# Logarithmic recovery of an irradiated buried oxide: response to five changes

## Question

An irradiated silicon-on-insulator transistor is stored at room temperature from time $t=0$. Its buried oxide, of permittivity $\varepsilon$, lies between the silicon film at $x=0$ and the substrate at $x=t_{ox}$. At $t=0$ trapped holes fill the layer $0<x<d$ with uniform density $p$, and the rest of the oxide is uncharged. Electrons tunnelling from the film neutralise a hole at depth $x$ at the rate

$$r(x)=\frac{e^{-2\kappa x}}{t_0},\qquad \kappa=\frac{\sqrt{2m^*E_b}}{\hbar}.$$

Take the following premises:

- The barrier height $E_b$, tunnelling mass $m^*$ and time constant $t_0$ are independent of position, time and trapped charge.
- Neutralisation is permanent, and the holes neither move nor disappear by another route.
- The substrate is an ideal metallic back gate, and there are no interface traps.

Let $q>0$ be the elementary charge and $\Delta V$ the shift of the back-gate threshold voltage from its value before irradiation, at fixed front-gate voltage. The recovery per decade is $S=d\Delta V/d\log_{10}(t/t_0)$.

The reference oxide is a model system with these assumed parameters, and all numerical results belong to this model.

| Parameter | Assumed value |
|---|---|
| $t_{ox}$ | 200 nm |
| $\varepsilon/\varepsilon_0$ | 3.9 |
| $p$ | 10¹⁸ cm⁻³ |
| $d$ | 8 nm |
| $E_b$ | 3 eV |
| $m^*/m_e$ | 0.5 |
| $t_0$ | 10⁻¹³ s |

The transistor is read at $t=$ 10⁶ s. Derive $\Delta V$ and $S$. Then predict, first by reasoning and then by calculation, how both respond to each separate change:

- **(a)** The density $p$ is doubled.
- **(b)** The thickness $t_{ox}$ is halved at the same $p$ and $d$.
- **(c)** The barrier is raised to an assumed 4 eV at the same $t_0$.
- **(d)** The time constant $t_0$ is lengthened by two decades.
- **(e)** The same number of holes per area is confined to half the depth. Does the effect on $S$ keep its sign in longer storage?

## Solution

### 1. Threshold shift

The surviving fraction $f$ of holes obeys $\partial f/\partial t=-rf$, so

$$f=e^{-u},\qquad u=\frac{t}{t_0}\,e^{-2\kappa x}.$$

At threshold the potential and field at the film interface have fixed values. By Gauss's law, a sheet of charge $\sigma$ per area at depth $x$ then adds a field $\sigma/\varepsilon$ over the distance $t_{ox}-x$ to the back gate. It shifts the threshold by $-\sigma(t_{ox}-x)/\varepsilon$. Summing the sheets gives

$$\Delta V=-\frac{qp}{\varepsilon}\int_0^d (t_{ox}-x)\,e^{-u}\,dx. \tag{1}$$

Since $\partial u/\partial\ln t=u$,

$$S=\frac{qp\ln 10}{\varepsilon}\int_0^d (t_{ox}-x)\,u\,e^{-u}\,dx. \tag{2}$$

Thus $\Delta V$ is negative and $S$ is positive: the threshold climbs back towards its original value.

### 2. The tunnelling front

The fraction $f$ rises with depth and passes $1/e$ where $u=1$, at

$$x_f=\frac{\ln(t/t_0)}{2\kappa}.$$

This front advances by $\lambda=\ln 10/(2\kappa)$ per decade and reaches the back of the charged layer at $t_d=t_0e^{2\kappa d}$.

Its shape is $w=\partial f/\partial x=2\kappa ue^{-u}$, which has unit area on the whole $x$ axis. The part of that area outside $0<x<d$ is $e^{-t/t_0}+1-e^{-t/t_d}$, which is small in the window

$$t_0\ll t\ll t_d .$$

To find the moments of $w$, write $x=x_f-\ln u/(2\kappa)$ and use

$$\int_0^\infty e^{-u}\ln u\,du=-\gamma,\qquad \int_0^\infty e^{-u}\ln^2u\,du=\gamma^2+\frac{\pi^2}{6},$$

where $\gamma$ is Euler's constant. The mean position of the front is

$$\bar x=\frac{\ln(t/t_0)+\gamma}{2\kappa},$$

and its variance is $\frac{1}{6}\left(\frac{\pi}{2\kappa}\right)^2$.

With $G(x)=t_{ox}x-x^2/2$, integration by parts turns the integral in (1) into $G(d)f(d)-\int_0^d Gw\,dx$. Inside the window we set $f(d)=1$ and extend the last integral to the whole axis, where it equals $G(\bar x)-\frac{1}{3}\left(\frac{\pi}{4\kappa}\right)^2$. Hence

$$\Delta V=-\frac{qp}{\varepsilon}\left[(d-\bar x)\left(t_{ox}-\frac{d+\bar x}{2}\right)+\frac{1}{3}\left(\frac{\pi}{4\kappa}\right)^2\right],\qquad S=\frac{qp\lambda}{\varepsilon}\,(t_{ox}-\bar x). \tag{3}$$

For a thick oxide, with $d\ll t_{ox}$ and $\kappa t_{ox}\gg1$, these reduce to

$$\boxed{\;S\approx\frac{q\,p\,t_{ox}\ln 10}{2\kappa\varepsilon},\qquad \Delta V\approx-\frac{q\,p\,t_{ox}}{\varepsilon}\,(d-\bar x).\;} \tag{4}$$

Each decade removes the same charge $qp\lambda$ per area, so the recovery is logarithmic in time. The remaining shift measures the charge beyond the front.

### 3. Reference values

The parameters give $\kappa=$ 6.27 nm⁻¹ and $\lambda=$ 0.183 nm. At the reading, $t/t_0=$ 1.0 × 10¹⁹ and $t/t_d=$ 2.5 × 10⁻²⁵, so the window condition is met, and $\bar x=$ 3.53 nm.

The initial shift is $-qpG(d)/\varepsilon=$ −7.28 V. By (3) it has recovered to −4.03 V, with $S=$ 167 mV per decade. The thick-oxide form (4) gives 170 mV per decade.

### 4. Predictions by reasoning

**(a) Doubled density.** The rate $r$ does not contain $p$, so the front moves as before. Every slice holds twice the charge, and both $S$ and $|\Delta V|$ double. The recovered fraction of the initial shift stays at 44.7 %.

**(b) Halved oxide.** The front is again unchanged, but the distance $t_{ox}-x$ that converts charge into voltage shrinks. By (4), both $S$ and $|\Delta V|$ halve. Because $t_{ox}/2-x$ is less than half of $t_{ox}-x$, the calculated ratios must fall somewhat below 1/2.

**(c) Higher barrier.** Since $\kappa\propto\sqrt{E_b}$, both $\lambda$ and $\bar x$ are multiplied by $\eta=\sqrt{E_b/E_b'}=$ 0.866, where $E_b'$ is the new height. The slope falls by this factor. More charge lies beyond the shallower front, so $|\Delta V|$ rises by the factor $(d-\eta\bar x)/(d-\bar x)$.

**(d) Longer time constant.** Time enters (1) through $t/t_0$, so the whole recovery curve moves two decades later. The front lies $2\lambda$ nearer the film, and $|\Delta V|$ rises by the factor $1+2\lambda/(d-\bar x)$, that is, by about $2S=$ 0.33 V. Equation (4) predicts no change of slope. Equation (3) refines this to a relative increase of $2\lambda/(t_{ox}-\bar x)=$ 0.19 %.

**(e) Compressed layer.** Now $p\to2p$ and $d\to d/2$. The new $t_d$ is 6.31 × 10⁸ s, so $t/t_d=$ 0.0016 and the reading is still inside the window. The front crosses twice the charge per decade, so $S$ doubles. Less charge lies beyond it, so $|\Delta V|$ falls by the factor $(d-2\bar x)/(d-\bar x)$, with $d$ the reference depth.

### 5. Calculation

The predicted ratios to the reference case follow from (4). The calculated values come from numerical integration of (1) and (2), without the window or thick-oxide approximations.

| Case | $S$ (mV/decade) | $S$ ratio, predicted | $S$ ratio, calculated | $\Delta V$ (V) | $\Delta V$ ratio, predicted | $\Delta V$ ratio, calculated |
|---|---|---|---|---|---|---|
| Reference | 167 | 1 | 1 | −4.03 | 1 | 1 |
| (a) | 335 | 2 | 2.000 | −8.05 | 2 | 2.000 |
| (b) | 82.1 | 1/2 | 0.491 | −1.95 | 1/2 | 0.485 |
| (c) | 145 | 0.866 | 0.868 | −4.46 | 1.106 | 1.107 |
| (d) | 168 | 1 | 1.002 | −4.36 | 1.082 | 1.083 |
| (e) | 334 | 2 | 1.997 | −0.852 | 0.209 | 0.212 |

Every predicted sign is confirmed. The largest relative departure of a predicted ratio from the calculated one is 3.1 %, for $\Delta V$ in (b), the case with the largest $d/t_{ox}$.

### 6. Longer storage in case (e)

As $t$ approaches $t_d$, the front runs out of holes and (3) no longer applies. Change the variable in (2) to $u$, using $d-x=\ln(u\,t_d/t)/(2\kappa)$. The lower limit is $t/t_d$, and for $t\gg t_0$ the upper limit can be taken to infinity. Integrating the logarithm by parts gives

$$S=\frac{qp\lambda}{\varepsilon}\left[(t_{ox}-d)\,e^{-t/t_d}+\frac{E_1(t/t_d)}{2\kappa}\right],\qquad E_1(v)=\int_v^\infty\frac{e^{-u}}{u}\,du. \tag{5}$$

For a thick oxide the first term dominates near $t_d$. The compressed layer therefore has about $2e^{-t/t_d}$ times the slope of the reference layer, which is still inside its own window. The predicted crossing is at $t=t_d\ln2=$ 4.374 × 10⁸ s. Equating (5) for the compressed layer to (3) for the reference layer and solving numerically gives 4.377 × 10⁸ s.

The effect on $S$ thus changes sign. Compression raises the recovery per decade before this time and lowers it afterwards, because the front has then exhausted the thinner layer.

The plot below shows $S$ against storage time for the reference layer and for the compressed layer of case (e), with density $2p$ and depth $d/2$, all other parameters keeping their reference values. At the reading, $t=$ 10⁶ s, the compressed layer still follows the window form (3) and recovers about twice as fast as the reference. Near its $t_d=$ 6.31 × 10⁸ s it leaves that form and falls towards zero, crossing the almost constant reference curve at 4.377 × 10⁸ s.

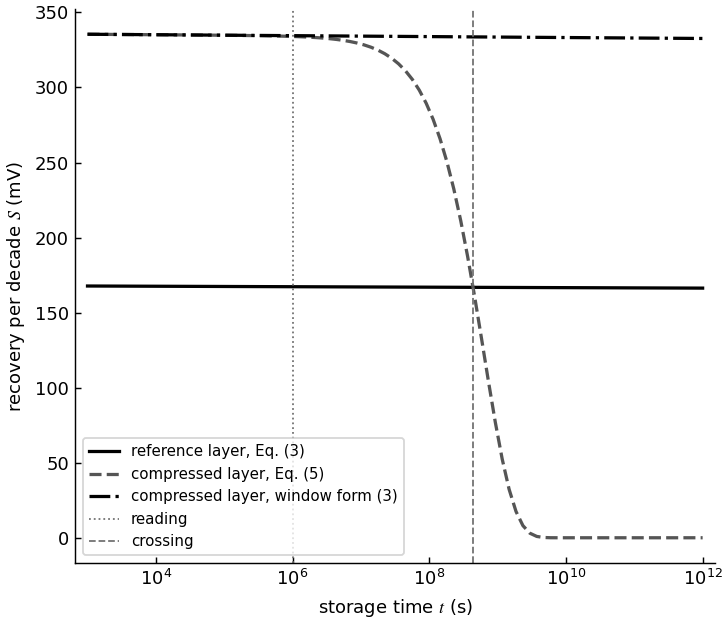

